# Secondary charge transfer in atmospheric-pressure ionisation: water and carbon dioxide traces in nitrogen

## Question (30 marks)

Nitrogen at 101325 Pa and 300 K contains water at a mole fraction of 2 × 10⁻⁹ and carbon dioxide at a mole fraction of 10⁻⁸. At time zero a number of identical primary ions P⁺ is formed from the nitrogen. They react for a time $t$ and are then extracted.

The model uses these premises.

- The impurity densities $n_\mathrm W$ (water) and $n_\mathrm C$ (carbon dioxide) are uniform and constant.
- P⁺ transfers its charge to water with the rate coefficient $k_\mathrm W$ and to carbon dioxide with $k_\mathrm C$.
- No charge is lost during $t$. All ion fractions $f$ refer to the initial number of primary ions.

The rate coefficients are assumed parameters of the model: $k_\mathrm W$ is 2 × 10⁻⁹ cm³/s and $k_\mathrm C$ is 8 × 10⁻¹⁰ cm³/s. The reaction time is 2 ms.

(a) Derive the ion fractions for irreversible charge transfer, and state where irreversibility enters.

(b) Give conditions under which an ion fraction is linear in the density of its own impurity.

(c) Now let a carbon dioxide ion pass its charge on to water, with the rate coefficient $k_s$. Derive the first correction to both ion fractions.

(d) Interpret the correction and bound the remainder.

(e) Solve the extended model in closed form and use the solution to check the correction.

(f) Evaluate the correction for the stated gas, with an assumed $k_s$ of 1.5 × 10⁻⁹ cm³/s.

(g) Find the effect on the water signal and on the inferred ratio of carbon dioxide to water.

## Solution

### (a) The irreversible result (4 marks)

For impurities $j$ with densities $n_j$, define the first-order rates and their sum,

$$a_j=k_jn_j,\qquad S=\sum_j a_j .$$

A primary ion disappears by transfer to any impurity, so

$$\frac{df_\mathrm P}{dt}=-Sf_\mathrm P,\qquad f_\mathrm P(0)=1,\qquad f_\mathrm P=e^{-St}.$$

If an impurity ion keeps its charge once it has formed, its balance has a source and no sink:

$$\frac{df_i^{0}}{dt}=a_i e^{-St}.$$

The superscript 0 marks the irreversible model. Integration from $f_i^{0}(0)=0$ gives

$$\boxed{f_i^{0}=\frac{k_in_i}{S}\left(1-e^{-St}\right)}$$

Irreversibility enters in the balance of $f_i^{0}$, through the missing exchange terms between impurity ions. The ratio of two ion fractions is then $a_i/a_j$ at every time $t>0$, because both ions share one source function and neither is altered later.

### (b) Linearity (3 marks)

Keep $t$ and the other densities fixed. Write $a=k_in_i$ for the impurity of interest and $b=S-a$ for the sum over the others. Then

$$f_i^{0}=a\,g(a+b),\qquad g(S)=\int_0^t e^{-St'}\,dt'=\frac{1-e^{-St}}{S}.$$

The fraction is linear in $n_i$ as far as $g$ does not change with $a$. There are two sufficient conditions.

1. If $St\ll1$, then $g\approx t$ and $f_i^{0}\approx k_in_it$.
2. If $a\ll b$, then $g(a+b)\approx g(b)$. To prove this, note that $g(S)$ decreases with $S$, while $S\,g(S)=1-e^{-St}$ increases. Hence

$$\frac{b}{a+b}\,g(b)\le g(a+b)\le g(b).$$

The second condition places no limit on $St$. A minor impurity therefore has a linear response even when the primary ions are used up, with a slope $k_i\,g(b)$ that depends on the other impurities.

### (c) The first correction (5 marks)

The added step is

$$\mathrm{CO_2^+}+\mathrm{H_2O}\;\rightarrow\;\mathrm{H_2O^+}+\mathrm{CO_2},\qquad s=k_sn_\mathrm W .$$

The reverse step is given the rate zero in this model. With $S=a_\mathrm W+a_\mathrm C$ the balances become

$$\frac{df_\mathrm C}{dt}=a_\mathrm C e^{-St}-s f_\mathrm C,\qquad
\frac{df_\mathrm W}{dt}=a_\mathrm W e^{-St}+s f_\mathrm C .$$

The primary ions are unaffected. Adding the two balances cancels the exchange terms, so the sum $f_\mathrm W+f_\mathrm C=1-e^{-St}$ is unaffected too. The new step redistributes charge between the impurities.

Expand in powers of $k_s$ at fixed densities, which is an expansion in $s$ at fixed $S$:

$$f_\mathrm C=f_\mathrm C^{0}+f_\mathrm C^{(1)}+\dots$$

The terms of first order in $s$ satisfy

$$\frac{df_\mathrm C^{(1)}}{dt}=-s f_\mathrm C^{0}=-\frac{s\,a_\mathrm C}{S}\left(1-e^{-St}\right),\qquad f_\mathrm C^{(1)}(0)=0 .$$

Integration gives

$$f_\mathrm C^{(1)}=-\frac{s\,a_\mathrm C}{S}\left[t-\frac{1-e^{-St}}{S}\right],\qquad f_\mathrm W^{(1)}=-f_\mathrm C^{(1)} .$$

Division by $f_\mathrm C^{0}$ gives the relative loss of carbon dioxide ions to first order:

$$\boxed{\frac{f_\mathrm C}{f_\mathrm C^{0}}\approx1-\varepsilon,\qquad
\varepsilon=s\left[\frac{t}{1-e^{-St}}-\frac1S\right]}$$

The same transferred charge, referred to the water ions, is a relative gain:

$$\frac{f_\mathrm W}{f_\mathrm W^{0}}\approx1+\frac{a_\mathrm C}{a_\mathrm W}\,\varepsilon .$$

### (d) Meaning and remainder (4 marks)

Consider a carbon dioxide ion that has age $u$ at extraction. It was formed at time $t-u$, and it has kept its charge with probability $e^{-su}$. Summing over the times of formation gives

$$f_\mathrm C=a_\mathrm C\int_0^t e^{-S(t-u)}e^{-su}\,du .$$

For $s=0$ the integral gives $f_\mathrm C^{0}$. The ratio is therefore an average over ages with the weight $e^{-S(t-u)}$:

$$\frac{f_\mathrm C}{f_\mathrm C^{0}}=\left\langle e^{-su}\right\rangle .$$

The mean age under this weight is

$$\langle u\rangle=\frac{t}{1-e^{-St}}-\frac1S ,$$

so $\varepsilon=s\langle u\rangle$. The first correction is the secondary transfer rate multiplied by the mean age of the ions in the irreversible model.

The weight increases with $u$, so the mean age exceeds the uniform average $t/2$. It is also below the greatest age $t$. Hence

$$\frac{st}{2}<\varepsilon<st .$$

The relative loss of carbon dioxide ions to first order is thus controlled by $st$. A small $st$ makes $\varepsilon$ small for any value of $St$.

For the remainder, use $1-z\le e^{-z}\le1-z+z^2/2$ for $z\ge0$, with $z=su$, and average:

$$0\le\frac{f_\mathrm C}{f_\mathrm C^{0}}-(1-\varepsilon)\le\frac{s^2\langle u^2\rangle}{2},$$

$$\langle u^2\rangle=\frac{t^2-2t/S}{1-e^{-St}}+\frac{2}{S^2}.$$

The first correction therefore never understates the loss of carbon dioxide ions in this model.

### (e) Closed solution and check (3 marks)

For $s\ne S$ the integral in (d) gives

$$f_\mathrm C=a_\mathrm C\,\frac{e^{-st}-e^{-St}}{S-s},\qquad f_\mathrm W=1-e^{-St}-f_\mathrm C .$$

For $s=S$ it gives $f_\mathrm C=a_\mathrm C\,t\,e^{-St}$.

To check the correction, use $1/(S-s)\approx(1+s/S)/S$ and $e^{-st}\approx1-st$. The terms linear in $s$ are

$$\frac{a_\mathrm C}{S}\left[-st+\frac sS\left(1-e^{-St}\right)\right],$$

which is $f_\mathrm C^{(1)}$ from (c).

Expansion of the closed solution in $t$ gives

$$f_\mathrm C= a_\mathrm C t\left[1-\frac{(S+s)\,t}{2}+\dots\right].$$

The term with $S$ is the depletion of primary ions, and the term with $s$ is secondary transfer. Both have the same power of $t$. Shortening the reaction time therefore reduces both departures from $k_\mathrm Cn_\mathrm Ct$ in the same proportion at this order, and their ratio stays at $s/S$.

At long times the two models differ in kind. The irreversible fraction rises towards $a_\mathrm C/S$. For $s>0$ the extended fraction passes through a maximum and falls to zero. Setting its time derivative to zero gives, for $s\ne S$,

$$t_\mathrm{max}=\frac{\ln(S/s)}{S-s}.$$

### (f) Size of the correction in the stated gas (6 marks)

The ideal gas law gives a total number density $p/(k_\mathrm BT)$ of 2.45 × 10¹⁹ cm⁻³. Multiplication by the mole fractions gives the impurity densities, and multiplication by the rate coefficients gives the rates.

| Quantity | Value |
|---|---|
| $n_\mathrm W$ | 4.89 × 10¹⁰ cm⁻³ |
| $n_\mathrm C$ | 2.45 × 10¹¹ cm⁻³ |
| $a_\mathrm W=k_\mathrm Wn_\mathrm W$ | 97.9 s⁻¹ |
| $a_\mathrm C=k_\mathrm Cn_\mathrm C$ | 196 s⁻¹ |
| $S=a_\mathrm W+a_\mathrm C$ | 294 s⁻¹ |
| $s=k_sn_\mathrm W$ | 73.4 s⁻¹ |

At 2 ms the two dimensionless groups are $St$ = 0.587 and $st$ = 0.147. The mean age of the carbon dioxide ions is 1.10 ms, and the first correction is

$\varepsilon$ = 8.05 %.

The ion fractions are as follows.

| Ion | Irreversible | With first correction | Closed solution |
|---|---|---|---|
| CO₂⁺ | 0.2960 | 0.2722 | 0.2734 |
| H₂O⁺ | 0.1480 | 0.1719 | 0.1707 |

The next table follows the relative loss of carbon dioxide ions as the reaction time changes. The remainder is $\varepsilon$ minus the full loss $1-f_\mathrm C/f_\mathrm C^{0}$, and its bound is $s^2\langle u^2\rangle/2$. Both are in percentage points.

| $t$ (ms) | $st$ | $\varepsilon$ (%) | Full loss (%) | Remainder | Bound |
|---|---|---|---|---|---|
| 1 | 0.0734 | 3.85 | 3.75 | 0.0946 | 0.0964 |
| 2 | 0.147 | 8.05 | 7.66 | 0.397 | 0.412 |
| 4 | 0.294 | 17.5 | 15.8 | 1.73 | 1.86 |
| 8 | 0.587 | 39.9 | 32.1 | 7.78 | 9.08 |

The maximum of the carbon dioxide ion fraction lies at 6.30 ms. In the last row of the table the fraction is already falling, whereas the irreversible formula still has it rising.

The long-time comparison of the models in (e) is plotted here as the carbon dioxide ion fraction against the reaction time, with the impurity densities and rate coefficients of the stated gas held fixed. The irreversible curve keeps rising, while the closed solution turns over at $t_\mathrm{max}$ = 6.30 ms. The first correction follows the closed solution at short times and falls increasingly below it at long times, because it overstates the loss.

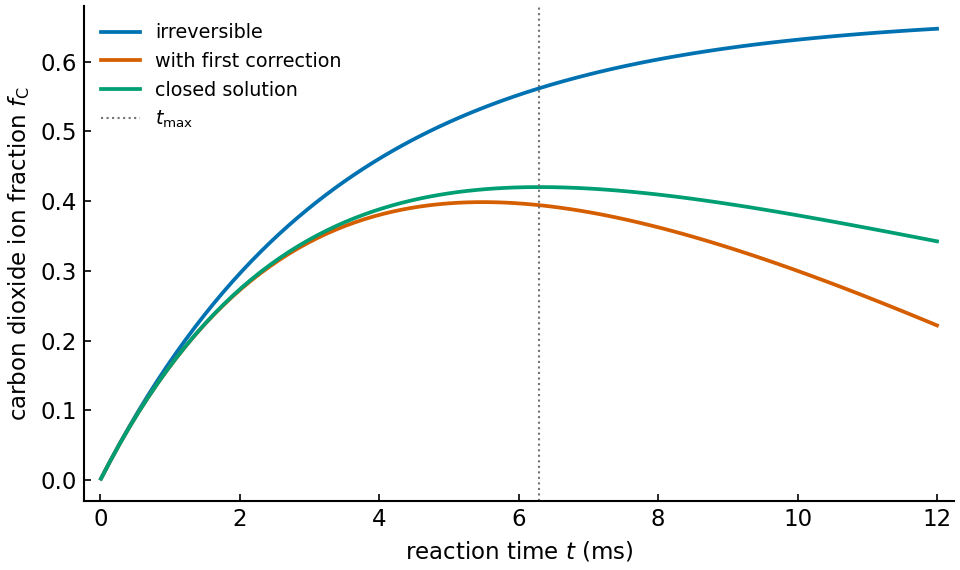

A limit on the loss sets a limit on the reaction time. Since the full loss does not exceed $\varepsilon$, it is sufficient to require $\varepsilon\le$ 1 %. The derivative

$$\frac{d\langle u\rangle}{dt}=\frac{1-e^{-St}(1+St)}{(1-e^{-St})^2}$$

is positive because $e^{St}>1+St$, so $\varepsilon$ rises steadily with $t$. The requirement is met for reaction times up to 0.269 ms.

These values belong to the model with its assumed rate coefficients. At fixed densities, $k_\mathrm W$, $k_\mathrm C$ and $t$, the correction $\varepsilon$ is proportional to $k_s$. Another choice of $k_s$ rescales the column for $\varepsilon$ by the same factor.

### (g) Water signal and inferred ratio (5 marks)

**Water signal.** Insert $\varepsilon=k_sn_\mathrm W\langle u\rangle$ into the relative gain of water:

$$\frac{a_\mathrm C}{a_\mathrm W}\,\varepsilon=\frac{k_s}{k_\mathrm W}\,k_\mathrm Cn_\mathrm C\,\langle u\rangle .$$

The explicit factor $n_\mathrm W$ has cancelled. At 2 ms the first correction raises the water ion fraction by 16.1 %, and the closed solution raises it by 15.3 %. The relative change exceeds that of carbon dioxide because the same charge is added to a smaller irreversible fraction.

Now let the water density go to zero at fixed $n_\mathrm C$. Then $s\to0$ and $S\to a_\mathrm C$, so the loss of carbon dioxide ions vanishes. The relative gain of water tends to

$$\frac{k_s}{k_\mathrm W}\left[\frac{a_\mathrm Ct}{1-e^{-a_\mathrm Ct}}-1\right],$$

which is 15.6 % here. Drying the gas removes the error in the carbon dioxide signal, but it leaves a finite relative error in the water signal. That error is set by the carbon dioxide density.

**Inferred ratio.** Let both impurity ions be detected with equal efficiency. The irreversible formula then converts the signals into a density ratio by

$$\left(\frac{n_\mathrm C}{n_\mathrm W}\right)_\mathrm{inferred}=\frac{k_\mathrm W}{k_\mathrm C}\,\frac{f_\mathrm C}{f_\mathrm W}.$$

Write $\delta=1-f_\mathrm C/f_\mathrm C^{0}$ for the full relative loss. Conservation of charge gives $f_\mathrm W/f_\mathrm W^{0}=1+(a_\mathrm C/a_\mathrm W)\delta$, so the inferred ratio differs from the true one by the factor

$$\frac{1-\delta}{1+(a_\mathrm C/a_\mathrm W)\,\delta}\approx1-\left(1+\frac{a_\mathrm C}{a_\mathrm W}\right)\varepsilon=1-\frac{S}{a_\mathrm W}\,\varepsilon .$$

The loss from one signal and the gain in the other act in the same direction. To first order the ratio is too low by 24.2 %. With the closed solution it is too low by 19.9 %. The gas has a true ratio of 5, and the irreversible formula returns 4.00.

**Final answer.** Dropping irreversibility multiplies the carbon dioxide ion fraction by $1-\varepsilon$ to first order, with $\varepsilon=s\left[t/(1-e^{-St})-1/S\right]$ and $s=k_sn_\mathrm W$. In the stated gas this is a loss of 8.05 % for carbon dioxide ions and a gain of 16.1 % for water ions.